Dear colleague,

Three low-temperature slopes suffice to find the depth and the length scale of a Lennard-Jones 12-6 chain, and to test the 12-6 form as well. The data below are made for this exercise and rounded as the output of a classical simulation would be.

## The data

The chain has $N$ atoms and $N$ nearest-neighbour bonds, with $N\to\infty$. Let $r_0$ be the bond length at the potential minimum, $C_L$ the heat capacity at fixed length $Nr_0$, $C_P$ that at zero force, and $\ell$ the mean bond length at zero force. The slopes are taken in the limit $T\to0$.

| Slope | Value | Standard error | Unit |
|---|---|---|---|
| $s_P=d(C_P/Nk)/dT$ | 1.10 × 10⁻³ | 2 × 10⁻⁵ | K⁻¹ |
| $s_L=d(C_L/Nk)/dT$ | -2.2 × 10⁻⁴ | 2 × 10⁻⁵ | K⁻¹ |
| $\lambda=d\ell/dT$ | 3.75 × 10⁻⁴ | 5 × 10⁻⁶ | Å K⁻¹ |

The three errors are taken as independent. Wanted are $\varepsilon$ and $\sigma$ in

$$\phi(r)=4\varepsilon\left[(\sigma/r)^{12}-(\sigma/r)^6\right],\qquad r_0=2^{1/6}\sigma .$$

## From the potential to the free energies

With $u=r-r_0$, expand each bond as

$$\phi=-\varepsilon+\tfrac12Ku^2+\tfrac16\phi_3u^3+\tfrac1{24}\phi_4u^4+\dots$$

Each bond is confined to a finite interval containing $r_0$ in its interior, so that the zero-force integral converges. The ends of the interval contribute terms exponentially small in $1/T$, which leave the slopes unchanged.

Write $s=kT/K$ for the harmonic variance of a free bond. Since $u\sim\sqrt T$, the leading anharmonic free energy is the mean of the quartic term minus $1/(2kT)$ times the mean square of the cubic term.

**Zero force.** The bonds are independent, with $\langle u^4\rangle=3s^2$ and $\langle u^6\rangle=15s^3$. Hence

$$\frac{G_{\rm anh}}N=(kT)^2\left[\frac{\phi_4}{8K^2}-\frac{5\phi_3^2}{24K^3}\right].$$

The cubic term also shifts the mean bond length:

$$\langle u\rangle=-\frac{\phi_3\langle u^4\rangle}{6kT}=-\frac{\phi_3kT}{2K^2}.$$

**Fixed length.** The constraint $\sum_iu_i=0$ gives $\langle u_iu_j\rangle=s(\delta_{ij}-1/N)$. For $i\ne j$, Wick's theorem yields

$$\langle u_i^3u_j^3\rangle=9\langle u_i^2\rangle\langle u_j^2\rangle\langle u_iu_j\rangle+6\langle u_iu_j\rangle^3 .$$

Each pair term is of order $1/N$, but there are $N(N-1)$ of them. Their sum is $-9Ns^3$ to leading order, so $\langle(\sum_iu_i^3)^2\rangle/N\to15s^3-9s^3=6s^3$. Therefore

$$\frac{F_{\rm anh}}N=(kT)^2\left[\frac{\phi_4}{8K^2}-\frac{\phi_3^2}{12K^3}\right].$$

The kinetic and harmonic parts give a heat capacity $k$ per atom in both cases. Applying $C=-T\,\partial^2(\text{free energy})/\partial T^2$ to the anharmonic parts and subtracting gives, to first order in $T$,

$$C_P-C_L=\frac{Nk^2T\phi_3^2}{4K^3}.$$

This equals $TNK\lambda^2$ with $\lambda=d\langle u\rangle/dT$, as the thermodynamic identity for a chain of stiffness $K/N$ requires.

## Inserting the 12-6 form

Differentiation at $r_0$ gives

$$K=\frac{72\varepsilon}{r_0^2},\qquad \frac{\phi_3^2}{K^3}=\frac{49}{8\varepsilon},\qquad \frac{\phi_4}{K^2}=\frac{7\cdot53}{72\varepsilon},$$

with $\phi_3=-21K/r_0$. Let $x=k/\varepsilon$. The three slopes become

$$s_P=px,\quad s_L=-qx,\quad \lambda=\frac{7}{48}r_0x,\qquad p=\frac{91}{72},\quad q=\frac{7\cdot11}{4\cdot72}.$$

The opposite signs of $s_P$ and $s_L$ come from the cubic term: its larger weight at zero force outweighs the quartic term, while at fixed length the quartic term prevails.

## Does the form fit?

For any $\varepsilon$, the model requires $R=qs_P+ps_L=0$. With equal errors $\delta s$ on the two heat-capacity slopes, $R$ has the error $\delta s\sqrt{p^2+q^2}$. The data give $R=$ 1.6 × 10⁻⁵ K⁻¹ with error 2.6 × 10⁻⁵ K⁻¹. The deviation from zero is smaller than one standard error, so these data are compatible with the 12-6 form.

## Solving for the parameters

There are three data and two unknowns. Since $r_0$ can match $\lambda$ for any $x$, least squares reduces to minimising $(s_P-px)^2+(s_L+qx)^2$. Setting the derivative to zero gives

$$\hat x=\frac{ps_P-qs_L}{p^2+q^2},\qquad \varepsilon=\frac{k}{\hat x},\qquad r_0=\frac{48\lambda}{7\hat x}.$$

The errors of $\hat x$ and $R$ are uncorrelated, because their covariance is proportional to $pq-qp=0$.

The least-squares step replaces the measured pair $(s_P,s_L)$ by the nearest pair that the 12-6 form allows, as plotted here with the standard error 2 × 10⁻⁵ K⁻¹ marked on either side of each measured slope. The allowed pairs lie on the line $R=0$, along which only $\varepsilon$ varies. The line passes between the measured point and the lower error mark of $s_L$, and the fit moves $s_L$ much more than $s_P$ (the two axes have different scales).

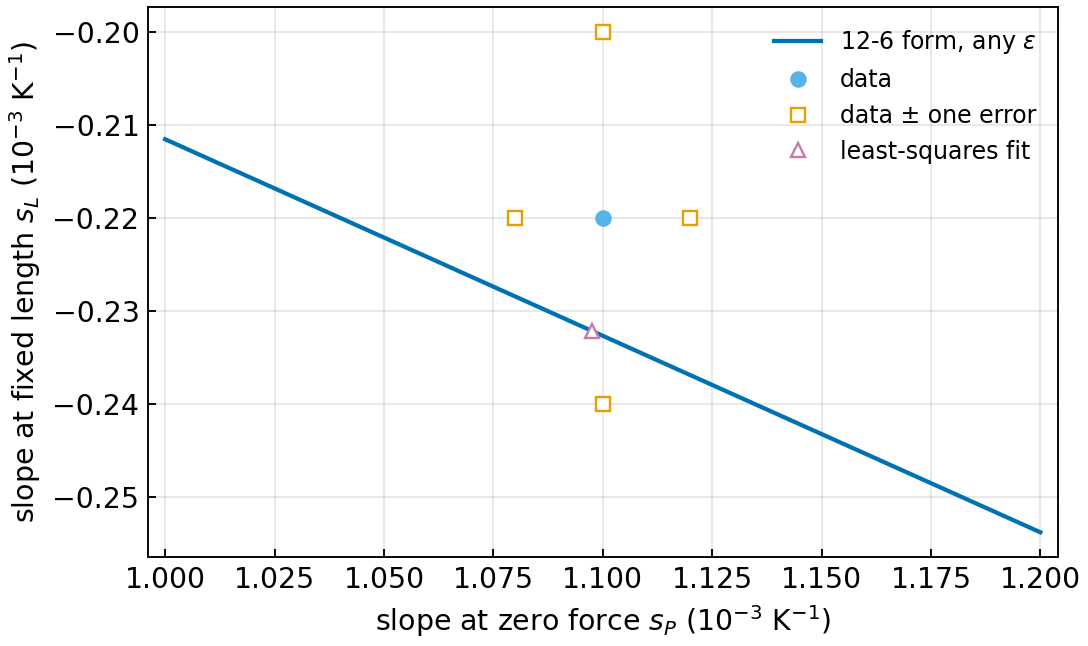

## Carrying the errors through

Since $\hat x$ is linear in the data, its relative error is

$$\rho_x=\frac{\delta s}{\hat x\sqrt{p^2+q^2}} .$$

Let $\rho_\lambda=\delta\lambda/\lambda$. For small errors, the logarithms of the solution give

$$d\ln\varepsilon=-d\ln\hat x,\qquad d\ln r_0=d\ln\lambda-d\ln\hat x .$$

As $\lambda$ and $\hat x$ are independent,

$$\frac{\delta\varepsilon}{\varepsilon}=\rho_x,\qquad \frac{\delta r_0}{r_0}=\frac{\delta\sigma}{\sigma}=\sqrt{\rho_\lambda^2+\rho_x^2}.$$

Here $\rho_x=$ 1.8 % and $\rho_\lambda=$ 1.3 %. The inferred parameters are:

- $\varepsilon=$ 99.2 ± 1.8 meV
- $r_0=$ 2.96 ± 0.07 Å
- $\sigma=$ 2.64 ± 0.06 Å

The errors of $\varepsilon$ and $r_0$ are correlated, since both contain $\hat x$. This matters when you compute the bond stiffness. From $K=72\varepsilon/r_0^2$ follows

$$d\ln K=d\ln\hat x-2d\ln\lambda,\qquad \frac{\delta K}{K}=\sqrt{\rho_x^2+4\rho_\lambda^2}.$$

The result is $K=$ 0.815 ± 0.026 eV Å⁻². Treating $\varepsilon$ and $r_0$ as independent would replace $\rho_x^2$ by $5\rho_x^2$ under the root and give an error of 0.039 eV Å⁻². So please keep $\hat x$ and $\lambda$, whose errors are independent, as the quantities from which further results are computed.